# Choosing the damping for a tunnelling wave

**Problem.** Two identical gallium nitride surfaces face each other across a vacuum gap $d=10$ nm. Three samples differ only in phonon damping $\gamma$. Which passes heat best at 714 cm⁻¹, close to the surface resonance, for waves with wavevector $k=0.1$, $0.2$ and $0.3$ nm⁻¹ along the surface? The data sheet comes from a one-oscillator model with rough parameters; colour marks the winner.

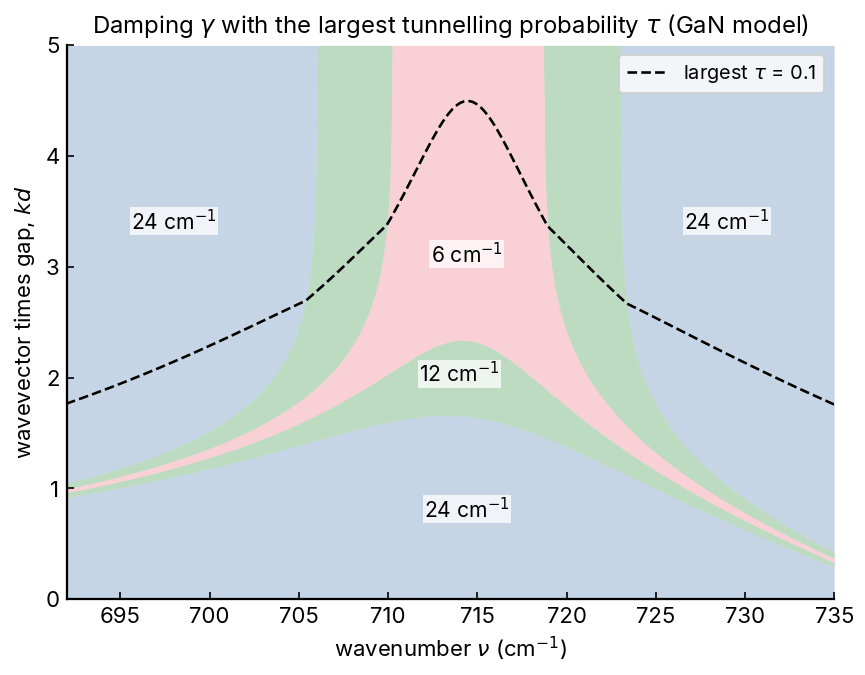

**Solution.** The products $kd$ are 1, 2 and 3. Go up the map at 714 cm⁻¹: the points fall in blue, green and pink, and the labels there name the three choices. Each step up halves the best damping.

The reason is matching. Near resonance, tunnelling is complete when the surface's reflection coefficient $r$ offsets the decay across the gap, $|r|e^{-kd}\approx1$. Since $|r|\propto1/\gamma$ approximately, halving $\gamma$ raises the best $kd$ by $\ln2\approx0.69$. Check this against the height of the central green strip.

**Variation.** Keep $kd=3$ but move to 725 cm⁻¹. Now blue wins: away from resonance, heavier damping gives more absorption. The point also lies above the dashed line, so even the winner passes less than a tenth of the maximum. At 714 cm⁻¹ the same $kd$ lies below it.